Appendix A. Diffusive memory of a manifold dead leg and its response to changed conditions

A.1 The question

A side branch of a gas manifold, of length l = 3 cm and inner radius a = 0.2 cm, is closed at one end by a valve and opens at the other into the line that feeds a reactor. During a phosphide step it has filled with phosphine at a mole fraction y₀ = 0.02 in hydrogen, at temperature T = 300 K and pressure p = 20000 Pa. At time t = 0 the phosphine supply is shut off, and pure carrier gas sweeps the line before GaAs is grown. The carrier flow is 80 cm³/s, referred to 273.15 K and 1 atm, which is F = 2.15 × 10²¹ molecules per second. The phosphine that diffuses out of this dead leg gives the line a mole fraction y(t).

Three quantities measure the memory: y at an early time t₁ = 0.1 s; y at the time t₂ = 5 s when growth starts; and the purge time t_p at which y has fallen to the tolerance y_c = 10⁻⁸. In which direction, and by how much, does each of them move under the following changes, made one at a time?

1. The leg is lengthened to 6 cm.
2. The pressure is lowered to 10000 Pa.
3. The manifold is heated to 360 K.
4. Nitrogen replaces hydrogen as the carrier.
5. The carrier flow is raised to 160 cm³/s.
6. The wall of the leg adsorbs phosphine reversibly.
7. The mouth of the leg is swept imperfectly.

Of l, a, y₀, T, p and F, those not named in a change keep their values. In each case the leg has been filled to equilibrium under the changed conditions.

A.2 The outflow of the leg

The gas is an ideal mixture at uniform T and p, with total number density c_t = p/(k_B T), where k_B is Boltzmann's constant. The phosphine is dilute and does not react, the mean free path is small compared with a, and there is no convection in the leg. In the reference case the wall is inert and the mouth is held at zero concentration, which presupposes y ≪ y₀. Let x run from the mouth (x = 0) to the closed end (x = l). With a constant diffusion coefficient D, the number density c(x,t) of phosphine obeys

∂c/∂t = D ∂²c/∂x², with c(0,t) = 0, ∂c/∂x = 0 at x = l, c(x,0) = c₀ = y₀c_t. (A1)

The functions sin[(2n+1)πx/(2l)], n = 0, 1, 2, …, meet both boundary conditions and are orthogonal on the leg, each with squared norm l/2. Projecting the uniform initial state on them gives the amplitudes 4c₀/[(2n+1)π], so that

c = (4c₀/π) Σₙ (2n+1)⁻¹ sin[(2n+1)πx/(2l)] exp[−(2n+1)²θ], (A2)

θ = t/τ, τ = 4l²/(π²D). (A3)

Sums over n start at 0 throughout. The flux J, counted positive out of the leg, is D ∂c/∂x at x = 0. Differentiation cancels the factor 1/(2n+1), and every mode enters with the same weight:

J = (2Dc₀/l) S(θ), S(θ) = Σₙ exp[−(2n+1)²θ]. (A4)

Since Σₙ (2n+1)⁻² = π²/8, the integral of J over all time is (2Dc₀/l)τπ²/8 = c₀l, the initial content per unit cross-section.

At late times the term n = 0 dominates:

J ≈ (2Dc₀/l) exp(−t/τ). (A5)

Relative to this term the others add up to the sum of exp[−4n(n+1)θ] over n ≥ 1. Because 4n(n+1) ≥ 8n, that sum is less than the geometric series 1/[exp(8θ) − 1].

For early times, Poisson's summation formula turns S into a series in z = π²/(4θ) = l²/(Dt), and Jacobi's triple product identity turns that series into a product. With k running over 1, 2, 3, …,

S = (1/4) √(π/θ) B, B = 1 + 2 Σₖ (−1)ᵏ exp(−k²z) = Πₖ tanh(kz/2). (A6)

The series for B alternates with decreasing terms, so 0 < 1 − B < 2 exp(−z). Setting B = 1 gives

J ≈ c₀ √(D/(πt)), (A7)

in which the length of the leg no longer appears. At θ = 1/2 the bound on 1 − B is 1.4 per cent and the bound on the terms omitted from (A5) is 1.9 per cent. Using (A7) before t = τ/2 and (A5) after it therefore reproduces the flux to within 2 per cent at all times.

The outflow through the cross-section A = πa² is taken to mix fully with the carrier, which gives

y(t) = AJ/F = Y S(t/τ), Y = 2ADc₀/(lF). (A8)

The memory is thus fixed by an amplitude Y and a time τ.

A.3 A rule for the response

Let a change multiply Y by f and τ by g. Primes mark the changed system, and θ is measured with the unchanged τ. At a fixed time t,

y′/y = f S(θ/g)/S(θ). (A9)

The two limiting forms of the flux give

y′/y ≈ f √g when both legs are in the early regime, (A10)

y′/y ≈ f exp[θ(1 − 1/g)] when both are in the tail. (A11)

If the tolerance is reached in the tail, then with Λ = ln(Y/y_c),

t_p ≈ τΛ, t_p′ ≈ gτ(Λ + ln f). (A12)

The purge time is proportional to the time constant but depends logarithmically on the amplitude.

The behaviour between the two limits follows from the logarithmic slope m(θ) = −d ln S/d ln θ. The derivative of ln tanh(kz/2) with respect to ln z is kz/sinh(kz), and d ln z = −d ln θ. The product in (A6) therefore gives

m(θ) = 1/2 + Σₖ kz/sinh(kz). (A13)

Each term of the sum is positive and grows as z falls. Hence m rises monotonically with time, starting from 1/2; by (A4) it approaches θ in the tail. For small changes at fixed t, (A8) gives

d ln y = d ln Y + m d ln τ. (A14)

For finite changes, the derivative of ln(y′/y) with respect to ln θ is m(θ) − m(θ/g), which has the sign of g − 1. The ratio y′/y thus starts at f√g and moves monotonically, upward without bound if g > 1 and downward to zero if g < 1. If f√g − 1 and g − 1 have opposite signs, the effect of the change reverses once in time. Otherwise it keeps one sign for all t > 0.

A.4 The reference case

To connect D with the operating conditions, the molecules are modelled as hard spheres in the first Chapman–Enskog approximation:

D = [3/(8c_t σ²)] √(k_B T/(2πμ)). (A15)

Here μ is the reduced mass of a phosphine molecule and a carrier molecule, and σ is the distance between their centres at contact. The masses are 34 amu for PH₃, 2 amu for H₂ and 28 amu for N₂. We assume σ = 0.35 nm for both carriers, so that a change of carrier is a change of mass. All numerical results below belong to this model. Inserting (A15) in (A3) and (A8) gives

Y ∝ a² y₀ T^(1/2) μ^(−1/2)/(lF), τ ∝ l² p μ^(1/2) T^(−3/2). (A16)

In the reference case D = 2.91 cm²/s, c₀ = 9.66 × 10¹⁶ cm⁻³, τ = 1.26 s and Y = 1.09 × 10⁻⁵. The early reading falls at θ₁ = 0.0797, in the regime of (A7), where y = 1.72 × 10⁻⁵. This is less than a thousandth of y₀, as the premise of a swept mouth requires. Growth starts at θ₂ = 3.98, in the tail, where y = 2.04 × 10⁻⁷. With Λ = 7.00, the purge time is 8.78 s.

For the layer we take a linear incorporation model. Arsine is added downstream at the rate y_As F, the gas reaches the wafer without delay or dispersion, and the fraction of group V sites taken by phosphorus is X = κy/y_As, frozen in as the layer grows at a speed v. The assumed values are y_As = 0.005, κ = 0.1 and v = 1 nm/s. The material at height ζ above the start of the layer is deposited at t = t₂ + ζ/v. Its phosphorus fraction starts at 4.07 × 10⁻⁶ and decays over the length vτ = 1.26 nm. Integrating (A8) term by term gives the depth-integrated fraction in a thick layer:

H = ∫ X dζ = (κv/y_As) Yτ U(θ₂), U(θ) = Σₙ (2n+1)⁻² exp[−(2n+1)²θ]. (A17)

In the reference case H = 5.11 × 10⁻⁶ nm.

A.5 Predictions by reasoning

Change 1: twice the length. At early times the depleted zone, whose depth is of order √(Dt), has not reached the closed end, so the extra length should have no effect. Later the longer leg has more to give and gives it more slowly. By (A16), f = 1/2 and g = 4. Then f√g = 1, and the ratio rises from 1: the longer leg emits more at every t > 0, although its amplitude Y is smaller. For small changes (A14) says the same, since ∂ ln y/∂ ln l = 2m − 1 > 0. At t₂ the predicted factor is (1/2) exp(3θ₂/4) = 9.92. The purge time should be 4τ(Λ − ln 2) = 31.6 s, between three and four times the reference value.

Change 2: half the pressure. The leg holds half as many phosphine molecules, and they diffuse twice as fast. The product Dc₀ is unchanged, so f = 1 and g = 1/2. The whole curve y(t) is compressed along the time axis by a factor of 2. The signal is lower at every time, by the factor 1/√2 at t₁ and exp(−θ₂) = 0.0186 at t₂. The purge time is halved, to 4.39 s, and since the curve is merely rescaled the halving holds for any tolerance.

Change 3: a warmer manifold. Let T′/T = r = 1.20. Heating speeds up diffusion, which raises the early flux, but at fixed pressure it also thins the gas, which lowers it. With f = r^(1/2) and g = r^(−3/2), the early factor is r^(−1/4) = 0.955, so the thinning wins. Since g < 1 as well, the signal is lower at all times. At t₂ the factor should be 0.313, and the purge time should be 6.77 s.

Change 4: nitrogen as carrier. The reduced mass rises from 1.89 to 15.4 amu, and D is multiplied by b = √(μ/μ′) = 0.351 while c₀ is unchanged. The same content now leaves more slowly, so the flux must be lower at first and higher later. Indeed f = b and g = 1/b, which gives the early factor √b = 0.592 together with g > 1: the effect reverses once. Setting (A11) equal to 1 places the reversal near

t = τ ln(1/b)/(1 − b) = 2.03 s.

At t₂ the factor should be 4.66, and the purge time should be 21.3 s. For a small change of D at fixed c₀, (A14) gives ∂ ln y/∂ ln D = 1 − m, which passes through zero at θ = 0.997. Faster diffusion thus raises the signal before about one time constant and lowers it afterwards.

Change 5: twice the flow. The mouth is already held at zero concentration, so a faster stream cannot draw more out of the leg. It dilutes the same outflow, giving f = 1/2 and g = 1. The signal is halved at every time, and the purge time is shortened by τ ln 2 = 0.870 s.

Change 6: an adsorbing wall. Suppose the wall holds Kc molecules per unit area, in instantaneous equilibrium with the gas and immobile along the wall, and suppose c remains uniform over the cross-section. The assumed adsorption length is K = 0.1 cm. A round tube has wall area 2/a per unit volume, so the stored amount is multiplied by R = 1 + 2K/a, while transport still goes through the gas:

R ∂c/∂t = D ∂²c/∂x². (A18)

This is (A1) with t replaced by t/R. The flux is still D ∂c/∂x, so f = 1 and g = R = 2. The signal is higher at every time, by √R = 1.41 at t₁ and by 7.33 at t₂. The purge time is multiplied by R, to 17.6 s. An adsorbing wall acts on y(t) in the same way as raising the pressure by the factor R.

Change 7: an imperfectly swept mouth. Replace c(0,t) = 0 by J = h c(0,t), where h is a mass-transfer coefficient, and assume β = hl/D = 5. The added resistance should hold the phosphine back at first and prolong its release. This change alters the shape of the curve, so the modes must be found again. They are cos[λₙ(1 − x/l)], and the condition at the mouth requires

λₙ tan λₙ = β, with nπ < λₙ < (n + 1/2)π. (A19)

The uniform initial state has the amplitudes 2c₀ sin λₙ/(λₙ + sin λₙ cos λₙ). Multiplying each by (Dλₙ/l) sin λₙ to obtain the flux, and eliminating the trigonometric functions with (A19), gives

y = Y Σₙ wₙ exp(−λₙ²Dt/l²), wₙ = β²/(λₙ² + β² + β). (A20)

As β → ∞, wₙ → 1 and λₙ → (n + 1/2)π, which restores (A8). For finite β, λ₀ < π/2, so the tail is slower and must eventually lie above the reference curve. To first order in 1/β, λ₀ ≈ (π/2)/(1 + 1/β) and w₀ ≈ 1/(1 + 1/β). The tail is then that of a perfectly swept leg lengthened by l/β = D/h, with f ≈ 1/(1 + 1/β) and g ≈ (1 + 1/β)². This predicts a factor of about 2.8 at t₂ and a purge time of about 12 s.

At early times the leg acts as a half-space. With ξ = x/(2√(Dt)) and η = h√(t/D), the function

c = c₀ [erf ξ + exp(hx/D + η²) erfc(ξ + η)]

satisfies the diffusion equation, the initial state and the new condition at the mouth. Its flux is hc₀ exp(η²) erfc η, and division by (A7) gives

y′/y ≈ √π η exp(η²) erfc η. (A21)

This is less than 1, because erfc η < exp(−η²)/(√π η) for η > 0. At t₁, η = 0.899 and the predicted factor is 0.728.

A.6 Calculation

The table is computed from the series themselves: (A8) with (A15) for changes 1 to 5, with τ multiplied by R for change 6, and (A20) for change 7. The purge time is the root of y(t) = y_c. The last column follows from (A17), or for change 7 from the time integral of (A20), and refers to growth starting at t₂ in every case.

Case | y′/y at t₁ | y′/y at t₂ | purge time (s) | H′/H
Reference | 1 | 1 | 8.78 | 1
1. Length doubled | 1 | 9.93 | 31.6 | 39.7
2. Pressure halved | 0.707 | 0.0186 | 4.39 | 0.00931
3. Heated to 360 K | 0.955 | 0.313 | 6.77 | 0.238
4. Nitrogen carrier | 0.592 | 4.66 | 21.3 | 13.3
5. Flow doubled | 0.500 | 0.500 | 7.91 | 0.500
6. Adsorbing wall | 1.41 | 7.33 | 17.6 | 14.7
7. Imperfect mouth | 0.728 | 2.61 | 12.1 | 3.73

Every predicted sign is confirmed. For changes 1 to 6 the estimates (A10) to (A12) agree with the table to better than one part in a thousand, as does (A21) for change 7. The first-order picture of a lengthened leg overestimates the late factor of change 7 by 7.9 per cent and its purge time by 1.6 per cent; the root λ₀ = 1.314 gives g = 1.43, against the estimate 1.44. For nitrogen the series places the reversal at 2.00 s, against the estimate 2.03 s.

Of the three changes that shorten the purge, halving the pressure saves the most time and doubling the flow the least, although at t₁ doubling the flow gives the lowest signal of all. Changes 4 and 7 lower the early signal and yet lengthen the purge. For changes 1 to 6 the early reading measures the combination f√g, whereas the purge time is governed by g and ln f, so the one does not determine the other.

The four changes that lengthen the purge all give a ratio y′/y that rises with time, but only the curves for nitrogen and for the imperfect mouth start below 1 and cross it, nitrogen at 2.00 s. The adsorbing wall raises the signal throughout, while the doubled length has almost no effect at first and the largest of the four when growth starts. The curves are the series used for the table, followed from t₁ = 0.100 s to t₂ = 5 s, with each change made alone and all other conditions at their reference values.

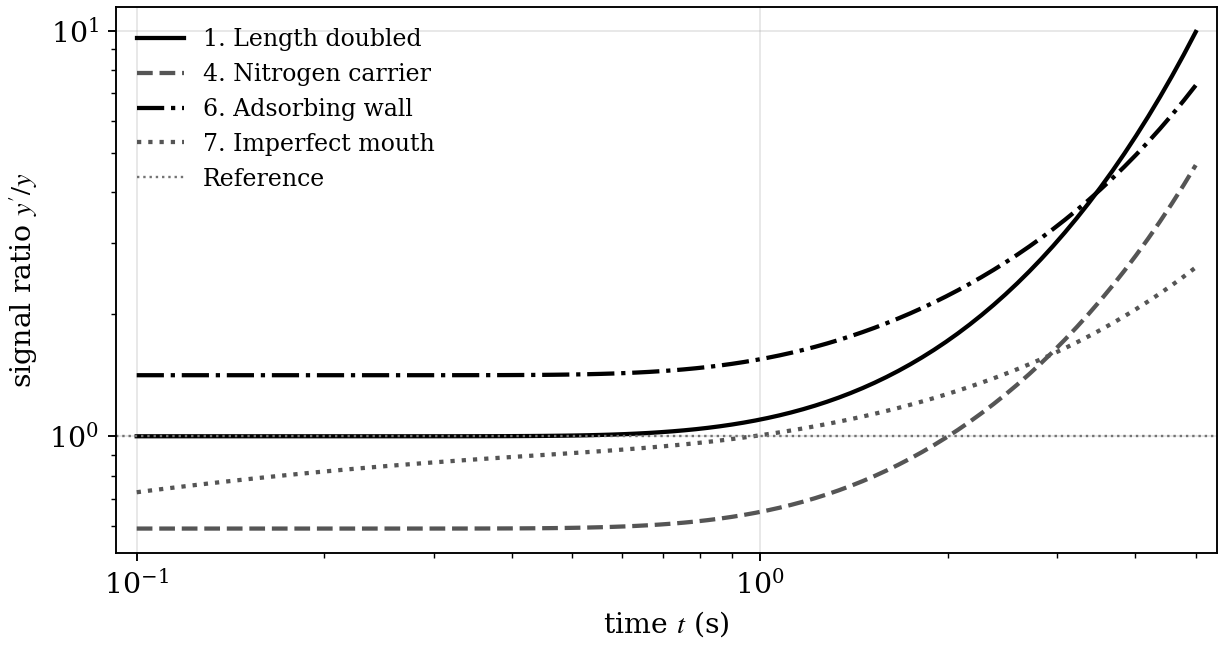

The integrated phosphorus content responds more simply to the carrier than the signal does. The product Yτ = 8Ac₀l/(π²F) contains no D, and U decreases with θ. By (A17), slower diffusion therefore raises H for any positive waiting time. If growth began already at t₁, nitrogen would multiply the phosphorus fraction at the base of the layer by 0.592 but the integrated content by 1.10.

A.7 A change whose sign depends on the wall

Consider finally a reduction of the radius to a′ = 0.1 cm, half its former value. With an inert wall, f = 1/4 and g = 1. The signal falls to a quarter at every time, and (A12) predicts a saving of τ ln 4 in the purge time. The series gives a fall from 8.78 s to 7.04 s.

With the adsorbing wall of change 6, f is again 1/4, but the narrower tube has more wall per unit volume. R rises from 2 to 3, so g = 1.50 relative to the wide adsorbing leg. The early factor f√g = 0.306 is below 1 while g is above 1, and by the rule of A.3 the effect reverses once. The narrow leg gives the lower signal before the reversal and the higher signal after it. The series places the reversal at 10.4 s, before the wide adsorbing leg has reached the tolerance. Halving the radius, which shortens the purge when the wall is inert, therefore lengthens it for this adsorbing wall, from 17.6 s to 21.1 s.